## Forced periodic feed of a stirred chamber with second-order loss

### Problem

Molecular nitrogen carrying a small fraction of nitrogen atoms flows from a remote plasma source into a model process chamber. The gas in the chamber is perfectly mixed, and its temperature and pressure are constant. Atoms are lost by the gas-phase recombination

$$\mathrm{N+N+N_2\rightarrow 2\,N_2},$$

and they leave with the outflowing gas. The model takes the walls to be inert. It also takes the volumetric flow and the density of $\mathrm{N_2}$ to be unaffected by the atoms.

The source power is modulated so that the atom density in the feed is

$$C_{\rm in}(t)=C_0\,(1+A\cos\omega t),\qquad \omega=2\pi/P .$$

| Quantity | Symbol | Value |
|---|---|---|
| Temperature | $T$ | 300 K |
| Pressure | $p$ | 500 Pa |
| Chamber volume | $V$ | 2000 cm³ |
| Volumetric flow at chamber conditions | $Q$ | 1000 cm³ s⁻¹ |
| Mean atom density in the feed | $C_0$ | 5 × 10¹⁴ cm⁻³ |
| Relative feed amplitude | $A$ | 0.5 |
| Period | $P$ | 10 s |
| Three-body coefficient (assumed) | $k_3$ | 10⁻³² cm⁶ s⁻¹ |

The coefficient is defined by the number of recombination events per volume and time, $k_3[\mathrm N]^2[\mathrm{N_2}]$. Conversion means the fraction of entering atoms that recombine in the chamber, averaged over a period.

1. Find the outlet atom density and the conversion for a steady feed, $A=0$.
2. For a loss rate $kC^n$ of general order $n$, derive the shift of the mean outlet density to second order in $A$.
3. Evaluate the shift and the change in conversion for the chamber, and confirm them with an atom budget.
4. Find how the shift depends on the period and on the order $n$.
5. Test the second-order formula against a solution for $n=2$ that does not expand in $A$.

### Solution

#### 1. Steady feed

The ideal-gas law gives the density of third bodies. Since the atoms are treated as dilute, it is taken as

$$M=\frac{p}{k_{\rm B}T},$$

which is 1.21 × 10¹⁷ cm⁻³. At the crest of the modulation the feed contains 0.62 percent as many atoms as this density.

Each recombination event removes two atoms. The loss of atoms per volume and time is therefore $kC^2$ with

$$k=2k_3M,$$

or $k$ = 2.41 × 10⁻¹⁵ cm³ s⁻¹. The mean residence time is $\tau=V/Q$ = (2000 cm³)/(1000 cm³ s⁻¹) = 2.00 s.

For a general order $n$, the atom balance divided by the volume reads

$$\frac{dC}{dt}=\frac{C_{\rm in}(t)-C}{\tau}-kC^n. \tag{1}$$

Perfect mixing makes the outlet density equal to the density $C$ in the chamber. With a steady feed the outlet density $C_s$ obeys

$$C_0=C_s+k\tau C_s^n=C_s(1+a),\qquad a=k\tau C_s^{\,n-1}. \tag{2}$$

The number $a$ is the ratio of the atoms lost by reaction to the atoms carried out by the flow. For $n=2$, multiplying $C_0=C_s(1+a)$ by $k\tau$ gives

$$a(1+a)=D,\qquad D=k\tau C_0,\qquad a=\frac{\sqrt{1+4D}-1}{2}.$$

The positive root is taken because $C_s$ is positive. Here $D$ = (2.41 × 10⁻¹⁵ cm³ s⁻¹)(2.00 s)(5 × 10¹⁴ cm⁻³) = 2.41, so that $a$ = 1.13. The steady outlet density is

$C_s=C_0/(1+a)$ = 2.34 × 10¹⁴ cm⁻³,

and the steady conversion is $X_s=1-C_s/C_0=a/(1+a)$ = 53.1 percent.

#### 2. Mean shift for order $n$

Write $C=C_s(1+x)$. Division of equation (1) by $C_s/\tau$, with the use of (2), gives

$$\tau\frac{dx}{dt}=(1+a)(1+A\cos\omega t)-(1+x)-a(1+x)^n. \tag{3}$$

For small $x$,

$$(1+x)^n=1+nx+\frac{n(n-1)}{2}x^2+\dots$$

The constant terms in (3) cancel. Now expand the response in the feed amplitude, $x=Ax_1+A^2x_2+\dots$, and collect equal powers of $A$:

$$\tau\dot x_1+(1+na)x_1=(1+a)\cos\omega t, \tag{4}$$

$$\tau\dot x_2+(1+na)x_2=-\frac{n(n-1)a}{2}\,x_1^2. \tag{5}$$

The condition $1+na>0$ is required. The homogeneous solutions then decay as $\exp[-(1+na)t/\tau]$, and a periodic response remains. From (4) this response is

$$x_1=\frac{(1+a)\left[(1+na)\cos\omega t+\omega\tau\sin\omega t\right]}{(1+na)^2+\omega^2\tau^2}.$$

Its mean over a period is zero, so the first order does not move the mean outlet density. Its mean square is

$$\langle x_1^2\rangle=\frac{(1+a)^2}{2\left[(1+na)^2+\omega^2\tau^2\right]}. \tag{6}$$

The mean of $\dot x_2$ over a period vanishes because $x_2$ is periodic. Averaging (5) therefore leaves

$$(1+na)\langle x_2\rangle=-\frac{n(n-1)a}{2}\langle x_1^2\rangle .$$

With (6), the shift $\Delta C=\langle C\rangle-C_s$ is

$$\boxed{\frac{\Delta C}{C_s}=-\frac{n(n-1)\,a\,(1+a)^2A^2}{4(1+na)\left[(1+na)^2+\omega^2\tau^2\right]}} \tag{7}$$

to second order in $A$. Changing $A$ to $-A$ delays the feed by half a period, which leaves the mean of the periodic response unchanged. Odd powers of $A$ are therefore absent from the mean, and the next term in the expansion is of order $A^4$.

The volumetric flow is constant, so the mean number of atoms entering per time is $QC_0$ and the mean number leaving is $Q\langle C\rangle$. The conversion changes by

$$\Delta X=-\frac{\Delta C}{C_0}=-\frac{1}{1+a}\,\frac{\Delta C}{C_s}. \tag{8}$$

A negative $\Delta C$ is a gain in conversion. For the chamber it also means that fewer atoms are delivered at the outlet.

#### 3. Numbers for the chamber

For $n=2$ equation (7) becomes

$$\frac{\Delta C}{C_s}=-\frac{a(1+a)^2A^2}{2(1+2a)\left[(1+2a)^2+\omega^2\tau^2\right]}. \tag{9}$$

The angular frequency is $\omega=2\pi/P$ = 0.628 s⁻¹. The two dimensionless numbers in the bracket are $\omega\tau$ = 1.26 and $1+2a$ = 3.26.

The first-order response shows how strongly the chamber smooths the feed. The relative amplitude of the outlet density is

$$r=\frac{(1+a)A}{\sqrt{(1+2a)^2+\omega^2\tau^2}},$$

which equals 0.305, compared with 0.5 in the feed. The outlet lags the feed by $\omega^{-1}\arctan[\omega\tau/(1+2a)]$ = 0.585 s.

Equation (9) gives the shift of the mean:

- $\Delta C/C_s$ = −1.61 percent;
- $\Delta C$ = −3.78 × 10¹² cm⁻³;
- $\Delta X$ = 0.755 percentage points.

The mean outlet density falls from 2.345 × 10¹⁴ cm⁻³ to 2.307 × 10¹⁴ cm⁻³. The conversion rises from 53.10 percent to 53.86 percent.

**Atom budget.** For $n=2$ the mean loss rate in the chamber is $Vk\langle C^2\rangle$. To second order in $A$,

$$\langle C^2\rangle-C_s^2=C_s^2\,\frac{r^2}{2}+2C_s\,\Delta C .$$

The first term is the variance of the density, and the second comes from the lower mean. Their contributions to the loss rate are

- from the variance, $VkC_s^2r^2/2$ = 1.23 × 10¹⁶ s⁻¹;
- from the lower mean, $2VkC_s\Delta C$ = −8.55 × 10¹⁵ s⁻¹.

The sum is 3.78 × 10¹⁵ s⁻¹. The flow carries out fewer atoms by $-Q\,\Delta C$ = (1000 cm³ s⁻¹)(3.78 × 10¹² cm⁻³) = 3.78 × 10¹⁵ s⁻¹, and the budget closes. The mechanism is thus the convexity of the rate law: fluctuations raise the mean of $C^2$ at a given mean of $C$. The mean density then falls until inflow, outflow and loss balance again.

#### 4. Dependence on period and order

**Slow modulation.** For $\omega\tau\to0$ equation (7) tends to

$$\frac{\Delta C}{C_s}\to-\frac{n(n-1)a(1+a)^2A^2}{4(1+na)^3}. \tag{10}$$

The same limit follows without the dynamic equations. In a very slow cycle the outlet density follows the steady relation $C_0=C_s+k\tau C_s^n$. Its inverse has the second derivative

$$\frac{d^2C_s}{dC_0^2}=-\frac{d^2C_0/dC_s^2}{(dC_0/dC_s)^3}=-\frac{n(n-1)a}{C_s(1+na)^3}.$$

The variance of the feed density is $A^2C_0^2/2$. Half the second derivative times this variance is the second-order shift of the mean. With $C_0=(1+a)C_s$ it reproduces (10).

For the chamber, the slow limit is −1.85 percent.

**Fast modulation.** For $\omega\tau\gg 1+na$ the shift (7) falls as $1/\omega^2$ and tends to zero. The chamber then averages the feed before the curvature of the rate law can act on it. Half of the slow limit remains at $\omega\tau=1+na$. For $n=2$ the corresponding period is

$$P_{1/2}=\frac{2\pi\tau}{1+2a},$$

which is 3.85 s. The period in the problem is longer, so more than half of the slow-limit gain is retained.

**Reaction order.** In (7) the quantities $a$, $(1+a)^2$ and the square bracket are positive, and $1+na$ is positive by the stability condition. For $A\neq0$ and finite $\omega$, the sign is set by $-n(n-1)$:

| Order | Sign of $\Delta C$ | Conversion, to order $A^2$ |
|---|---|---|
| $n>1$ | negative | rises |
| $n=1$ | zero | unchanged |
| $0<n<1$ | positive | falls |
| $n=0$ | zero | unchanged |
| $-1/a<n<0$ | negative | rises |

The sign is opposite to that of the curvature of the rate law: $C^n$ is convex for $n>1$ and for $n<0$, and concave for $0<n<1$.

#### 5. Test at finite amplitude

For $n=2$ the nonlinear balance can be turned into a linear equation. Let $\theta=t/\tau$, $W=\omega\tau$ and $y=C/C_s$. Then

$$\frac{dy}{d\theta}=(1+a)(1+A\cos W\theta)-y-ay^2 .$$

The substitution $y=u'/(au)$, where a prime denotes $d/d\theta$, removes the square:

$$u''+u'-D(1+A\cos W\theta)\,u=0,\qquad D=a(1+a).$$

Setting $u=e^{-\theta/2}v$ removes the first derivative:

$$v''=\left[\tfrac14+D(1+A\cos W\theta)\right]v. \tag{11}$$

If $y$ is periodic with mean $Y$, then $u=\exp(a\int y\,d\theta)$ is $e^{aY\theta}$ times a periodic function. Hence $v$ is $e^{s\theta}$ times a periodic function, with

$$s=aY+\tfrac12 . \tag{12}$$

The mean outlet density is therefore fixed by a growth exponent of a linear equation. Insert $v=e^{s\theta}\sum_m c_me^{imW\theta}$ into (11) and compare coefficients:

$$d_mc_m=q\,(c_{m-1}+c_{m+1}),\qquad d_m=(s+imW)^2-\tfrac14-D,\qquad q=\frac{DA}{2}.$$

Keep the harmonics with $|m|\le3$ and eliminate them from the outside inwards. For real $s$, $d_{-m}$ is the complex conjugate of $d_m$, and the equation for $m=0$ becomes

$$s^2-\tfrac14-D=2\,\mathrm{Re}\;\cfrac{q^2}{d_1-\cfrac{q^2}{d_2-\cfrac{q^2}{d_3}}}. \tag{13}$$

At $A=0$ the positive root is $s=a+\tfrac12$, which gives $Y=1$ as required. For $A>0$ the root that continues from this value is found numerically, and (12) gives the shift $Y-1$. No expansion in $A$ is made in this calculation.

| Period (s) | $\omega\tau$ | Shift from (9) (percent) | Shift from (12) and (13) (percent) |
|---|---|---|---|
| 5 | 2.51 | −1.16 | −1.18 |
| 10 | 1.26 | −1.61 | −1.66 |
| 20 | 0.628 | −1.78 | −1.87 |

In each row the second-order formula gives the correct sign and a magnitude within a tenth of the value from (13). It understates the gain in all three rows. For the period in the problem, omitting the harmonics $m=\pm3$ changes the shift by less than one part in a thousand.

The relative shift of the mean outlet density, $\Delta C/C_s$, is plotted against the period for $n=2$, with $A$ = 0.5 and $a$ = 1.13 held fixed; the curve is equation (9), and the points are the values from (12) and (13). The curve runs from nearly zero at short periods to the slow limit of −1.85 percent and passes half of that limit at $P_{1/2}$ = 3.85 s. The points lie slightly below the curve, and their distance from it grows with the period.

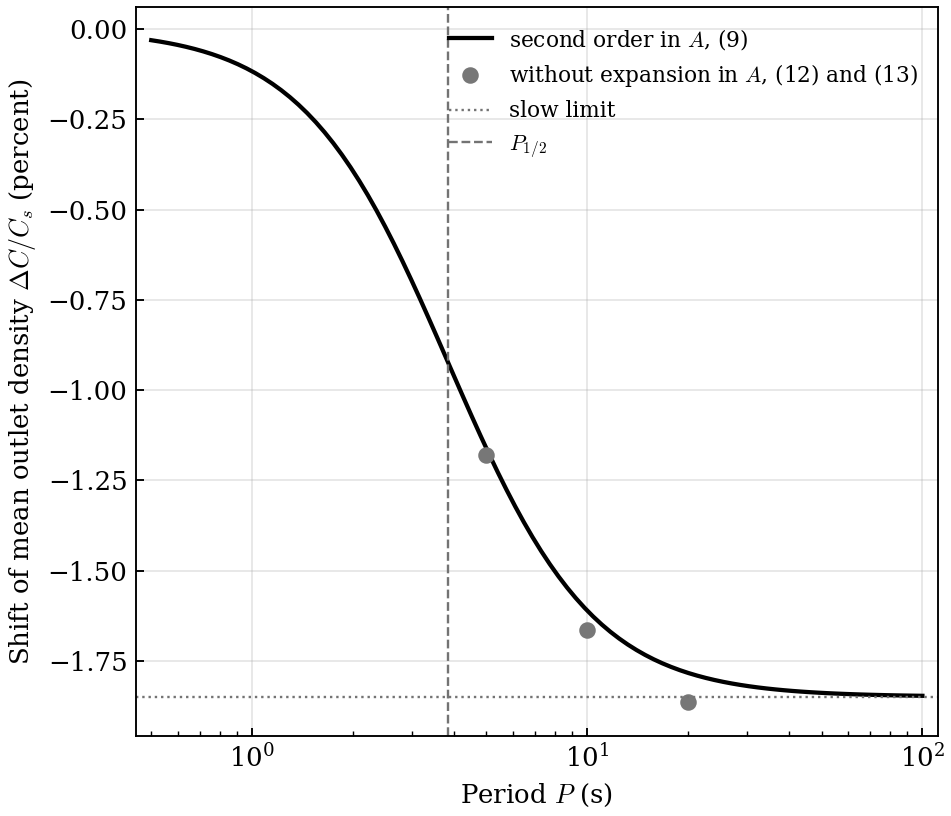

### Answer

With a steady feed the model chamber has an outlet atom density of 2.34 × 10¹⁴ cm⁻³ and a conversion of 53.1 percent. Modulating the feed with relative amplitude 0.5 and period 10 s shifts the mean outlet density by −1.61 percent and raises the conversion by 0.755 percentage points, to second order in $A$. These values rest on the assumed three-body coefficient, inert walls, perfect mixing, and constant temperature, pressure and volumetric flow.